## Reliance index of two hole-diameter predictions

A virtual metrology model and a reference model each predict the diameter $x$ of a contact hole after plasma etch. Each prediction is a normal distribution, with densities $f_A$ (virtual metrology) and $f_B$ (reference), means $\mu_A$ and $\mu_B$, and the same standard deviation $s>0$. The labels are chosen for the case $\mu_B=\mu_A+d$ with $d\ge 0$; in the opposite case they are exchanged. The reliance index is defined here as the area under the lower of the two curves,

$$
\mathrm{RI}=\int_{-\infty}^{\infty}\min\{f_A(x),f_B(x)\}\,dx ,
$$

and $\Phi$ denotes the cumulative distribution function of the standard normal variable.

The exercise gives $\mu_A$ = 40.0 nm, $\mu_B$ = 40.6 nm and $s$ = 0.5 nm. Hence $d$ = 0.60 nm and $d/s$ = 1.2. The virtual prediction is accepted if $\mathrm{RI}\ge R_T$, with the given threshold $R_T$ = 0.5.

### A wrong attempt

**This attempt contains an error, and its result is wrong.**

On the right-hand side $f_A$ is the lower curve, and on the left-hand side $f_B$ is. The two curves are mirror images of each other, so both sides contribute equally, and twice the right-hand tail of $f_A$ is needed. The means lie a distance $d$ apart, so the tail is taken from $\mu_A+d$:

$$
\mathrm{RI}=2\int_{\mu_A+d}^{\infty} f_A(x)\,dx
=2\,\Phi\!\left(-\frac{d}{s}\right)
\qquad\text{(wrong)}.
$$

For the two hole diameters this gives RI = 0.230. The value lies below the threshold, and the virtual prediction is rejected.

### The symptom

Two simple limits do not reveal the error: the wrong formula gives 1 at $d=0$ and tends to 0 as $d/s\to\infty$, as the overlap must. A lower bound on the overlap does reveal it.

For any two numbers, $\min\{p,q\}=\tfrac12(p+q-|p-q|)$. Both densities have unit area, so

$$
\mathrm{RI}=1-\frac12\int_{-\infty}^{\infty}|f_A(x)-f_B(x)|\,dx .
$$

Since $f_B(x)=f_A(x-d)$, the difference of the densities is an integral of the slope:

$$
f_A(x)-f_B(x)=\int_0^d f_A'(x-v)\,dv .
$$

Taking absolute values inside the integral and then integrating over $x$ gives

$$
\int_{-\infty}^{\infty}|f_A-f_B|\,dx\le d\int_{-\infty}^{\infty}|f_A'(x)|\,dx
=\frac{2d}{s\sqrt{2\pi}} .
$$

The last step holds because $f_A$ rises from zero to its peak $1/(s\sqrt{2\pi})$ and falls back to zero. Therefore

$$
\mathrm{RI}\ge 1-\frac{d}{s\sqrt{2\pi}} .
$$

For the given predictions the right-hand side is 0.521. The attempted value, 0.230, lies below this bound and cannot be the overlap area.

### The faulty line

The fault is the lower limit $\mu_A+d$ of the tail integral. This point is the mean $\mu_B$, whereas the lower curve changes from $f_B$ to $f_A$ where the densities cross. The crossing lies halfway between the means, as the next section shows. Starting at $\mu_B$ omits the area under $f_A$ from the midpoint to $\mu_B$, and the doubling omits its mirror image under $f_B$ from $\mu_A$ to the midpoint. The argument of $\Phi$ thereby becomes $-d/s$ instead of $-d/(2s)$.

### The mended derivation

The normalising factors are equal because the standard deviations are equal. They cancel in the ratio of the densities:

$$
\ln\frac{f_B(x)}{f_A(x)}
=\frac{(x-\mu_A)^2-(x-\mu_B)^2}{2s^2}
=\frac{d}{s^2}\,(x-m),
\qquad m=\frac{\mu_A+\mu_B}{2}.
$$

For $d>0$ the logarithm is negative to the left of $m$ and positive to the right. The lower curve is thus $f_B$ for $x<m$ and $f_A$ for $x>m$, and the overlap splits into two tails:

$$
\mathrm{RI}=\int_{-\infty}^{m}f_B(x)\,dx+\int_m^{\infty}f_A(x)\,dx
=\Phi\!\left(\frac{m-\mu_B}{s}\right)+1-\Phi\!\left(\frac{m-\mu_A}{s}\right).
$$

The midpoint lies at $m-\mu_B=-d/2$ and $m-\mu_A=d/2$. With $1-\Phi(z)=\Phi(-z)$ the two terms are equal, and

$$
\boxed{\mathrm{RI}=2\,\Phi\!\left(-\frac{d}{2s}\right),\qquad d\ge 0.}
$$

At $d=0$ the densities coincide, and the formula gives their common area, 1.

For the two hole diameters, RI = 0.549. This value satisfies the lower bound of 0.521.

### From a threshold on RI to a threshold on $d/s$

Write $t=d/s$. Differentiation of the result gives

$$
\frac{d\,\mathrm{RI}}{dt}=-\frac{1}{\sqrt{2\pi}}\,e^{-t^2/8}<0 .
$$

The index therefore falls strictly from 1 at $t=0$ towards 0 as $t\to\infty$. For $0<R_T<1$ each threshold on RI corresponds to one threshold on $d/s$:

$$
\mathrm{RI}\ge R_T
\quad\Longleftrightarrow\quad
\frac{d}{s}\le 2z_T,
\qquad z_T=-\Phi^{-1}\!\left(\frac{R_T}{2}\right).
$$

The wrong formula would put the limit at $d/s=z_T$, half the correct value.

The step from a threshold on RI to a threshold on $d/s$ is shown by plotting the correct and the wrong index against $d/s$, with the threshold held at $R_T$ = 0.5. The correct curve meets the threshold at $d/s$ = 1.35, the wrong one already at 0.674. The given predictions, at $d/s$ = 1.2, lie between these limits, so the correct curve is still above the threshold there and the wrong one is below it.

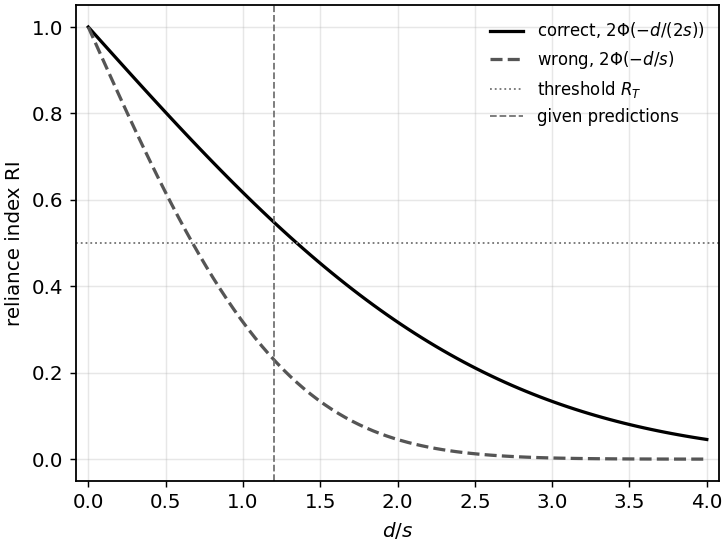

### Size of the error

The omitted area is the difference between the correct and the wrong index,

$$
E(t)=2\left[\Phi\!\left(-\frac t2\right)-\Phi(-t)\right].
$$

| Quantity | Wrong argument $-d/s$ | Correct argument $-d/(2s)$ |
|---|---:|---:|
| RI | 0.230 | 0.549 |
| Largest accepted $d$ in nm | 0.337 | 0.674 |
| Decision at $d$ = 0.60 nm | reject | accept |

The slip lowers the index by 0.318, which is 58.0 per cent of the correct value. It also reverses the decision, because the given difference lies between the two limits.

The largest loss that the slip can cause follows from

$$
E'(t)=\frac{1}{\sqrt{2\pi}}\left(2e^{-t^2/2}-e^{-t^2/8}\right).
$$

This derivative is positive for $e^{3t^2/8}<2$ and negative for $e^{3t^2/8}>2$. The loss is therefore greatest at

$$
t_*=\sqrt{\frac{8\ln 2}{3}} ,
$$

which is 1.36. There the wrong index is too low by 0.323, compared with 0.318 for the two hole-diameter predictions.